\section*{The Archimedean approximation for a growth spiral}

\subsection*{The step law}

A screw dislocation fixed at the origin of a crystal surface emits a single step of height $h$. Assume that the step has an isotropic free energy $\gamma$ per length, that its turns do not interact, and that the strain of the dislocation does not affect it.

A growth unit covers an area $A$ and lowers the free energy by $\Delta\mu>0$ on joining a straight step. Let $R$ be the radius of curvature of the step, positive for the edge of an island. Adding a unit lengthens a curved step by $A/R$, so the driving force is $\Delta\mu-\gamma A/R$. Taking the normal velocity proportional to this force gives
\begin{equation}\label{law}
v=v_\infty\left(1-\frac{r_c}{R}\right),\qquad r_c=\frac{\gamma A}{\Delta\mu},
\end{equation}
where $v_\infty\propto\Delta\mu$ is the speed of a straight step.

\textbf{Predict.} The step is pinned at the origin. What curvature must it have there?

\subsection*{Steady rotation}

Seek a rigidly rotating step with polar angle $\theta=\phi(r)-\omega t$ and $\phi(0)=0$. Define $s=r/r_c$, $\Omega=\omega r_c/v_\infty$ and $K=r_c/R$, and let primes denote $d/ds$. The angle $\psi$ between tangent and radius obeys $\tan\psi=s\phi'$. The tangent points in the direction $\theta+\psi$ and the arc element is $dr/\cos\psi$, so
\begin{equation}\label{curv}
K=(\phi'+\psi')\cos\psi=\frac{(s\sin\psi)'}{s}.
\end{equation}
Rotation gives the normal velocity $v=\omega r\cos\psi$, which turns (\ref{law}) into
\begin{equation}\label{full}
\Omega s\cos\psi=1-K.
\end{equation}
Consider shapes that are smooth at the centre and whose slope $\phi'$ tends to a positive constant far away, with $K\to0$.

At the centre the left side of (\ref{full}) vanishes, so $R=r_c$: the pinned end has the critical curvature. There (\ref{curv}) gives $K=2\phi'(0)$. Far away, $s\cos\psi\to1/\phi'(\infty)$. The end conditions and the distant arm spacing $\lambda$ are therefore
\begin{equation}\label{ends}
\phi'(0)=\frac12,\qquad \phi'(\infty)=\Omega,\qquad
\lambda=\frac{2\pi r_c}{\Omega}=\frac{2\pi v_\infty}{\omega}.
\end{equation}

\textbf{Predict.} If the slope is forced to be the same everywhere, what is $\Omega$?

\subsection*{A model with one basis function}

Keep one term, $\phi=r/b$, an Archimedean spiral, and impose (\ref{full}) at the two ends. Here $\tan\psi=\phi$, so
\begin{equation}
\frac1R=\frac{2+\phi^2}{b\,(1+\phi^2)^{3/2}},\qquad
v=\frac{\omega b\,\phi}{\sqrt{1+\phi^2}}.
\end{equation}
The centre requires $2/b=1/r_c$, and the distant arms require $\omega b=v_\infty$. Thus $\Omega=1/2$ and
\begin{equation}\label{arch}
r=2r_c\phi,\qquad \omega=\frac{v_\infty}{2r_c},\qquad \lambda=4\pi r_c.
\end{equation}

\textbf{Predict.} Does this spiral also obey the step law between the ends?

\subsection*{Comparison with the full equation}

For any trial shape, define the rate at which the step law would turn each of its points:
\begin{equation}
\Omega_{\rm loc}(s)=\frac{1-K}{s\cos\psi}.
\end{equation}
A solution of (\ref{full}) has constant $\Omega_{\rm loc}$. The spiral (\ref{arch}) has $s=2\tan\psi$ and $K=\frac12\cos\psi\,(1+\cos^2\psi)\ge\cos^2\psi$, so
\begin{equation}
\Omega_{\rm loc}=\frac{1-K}{2\sin\psi}\le\frac{\sin\psi}{2}<\frac12.
\end{equation}
This rate tends to $0$ at the centre and to $1/2$ far away. The Archimedean spiral thus meets both end conditions but does not solve (\ref{full}).

\textbf{Predict.} Does a solution turn faster or slower than (\ref{arch})?

Take a trial shape with angle $\psi_t$ and $\phi'(0)=1/2$, and a solution with angle $\psi$ and rate $\Omega$. By (\ref{curv}), the difference $D=s(\sin\psi-\sin\psi_t)$ obeys
\begin{equation}
D'=s^2\left(\Omega_{\rm loc}\cos\psi_t-\Omega\cos\psi\right),\qquad D(0)=0.
\end{equation}
Suppose that $\Omega$ exceeds the supremum of $\Omega_{\rm loc}$. Then $D'<0$ near the centre and at any later zero of $D$, so $D$ stays negative. The solution then has the smaller slope at every radius, and far away $\Omega\le\Omega_{\rm loc}(\infty)$, a contradiction. Reversing the signs gives the other half of
\begin{equation}
\inf\Omega_{\rm loc}\le\Omega\le\sup\Omega_{\rm loc}.
\end{equation}
The Archimedean rate $1/2$ is therefore an upper bound.

For a narrower bracket, choose the trial slope
\begin{equation}
\phi'=\frac13+\frac{1}{6+4s}.
\end{equation}
Its $\Omega_{\rm loc}$ tends to $1/3$ at both ends. Evaluated numerically in between, it stays below $1/3$ and has its least value, 0.3236, at $s=0.57$. Any solution of (\ref{full}) in the stated class thus has
\begin{equation}
0.3236\le\Omega\le\frac13,\qquad
6\pi\le\frac{\lambda}{r_c}\le 19.42.
\end{equation}
Its arms lie farther apart than $4\pi r_c$, and it turns more slowly, by a factor between $3/2$ and 1.55.

The local rate of the Archimedean spiral climbs all the way from $0$ to $1/2$, while that of the second trial shape stays close to $1/3$ and dips only to 0.3236 at $s=0.57$. The figure shows $\Omega_{\rm loc}$ for both shapes against $s=r/r_c$ on a logarithmic axis, and neither curve depends on a material parameter. A solution of the full equation would be a horizontal line within the narrow range of the flatter curve.

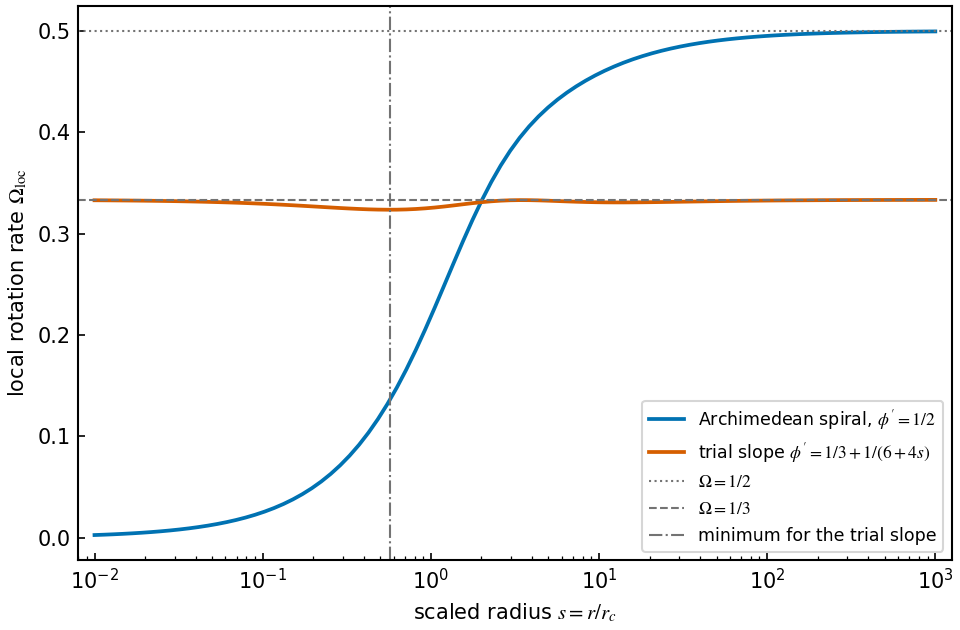

\subsection*{Numbers for a model mound}

For Bi$_2$Se$_3$, the compiled lattice constants are $a=4.143$~\AA{} and $c=28.636$~\AA{} (Luo 2012). Assume a model film with $h=c/3=0.955$~nm and $A=\sqrt3\,a^2/2=0.149$~nm$^2$, and with the assumed parameters $\gamma=0.1$~eV/nm and $v_\infty=2$~nm/s. At $T=500$~K and a low supersaturation $\sigma=0.05$, defined by $\Delta\mu=k_BT\ln(1+\sigma)$, the model has $\Delta\mu=2.10$~meV and $r_c=7.07$~nm.

Each turn adds one layer, so the mound rises at the rate
\begin{equation}
G=\frac{h\omega}{2\pi}=\frac{h\,v_\infty\,\Omega}{2\pi r_c}.
\end{equation}
The Archimedean model gives $\omega=0.141$~rad/s, $\lambda=88.9$~nm and $G=0.0215$~nm/s. The full equation puts $\lambda$ between 133 and 137~nm, and $G$ between 0.0139 and 0.0143~nm/s.

\textbf{Predict.} What happens when $\Delta\mu$ is halved with $\gamma$ and $v_\infty/\Delta\mu$ fixed?

The radius $r_c$ doubles and $v_\infty$ halves, while $\Omega$ is unchanged because (\ref{full}) contains no material parameter. The spacing doubles and $G$ falls to one quarter. The Archimedean model and the full equation share the laws $\lambda\propto1/\Delta\mu$ and $G\propto\Delta\mu^2$, and differ in the number $\Omega$.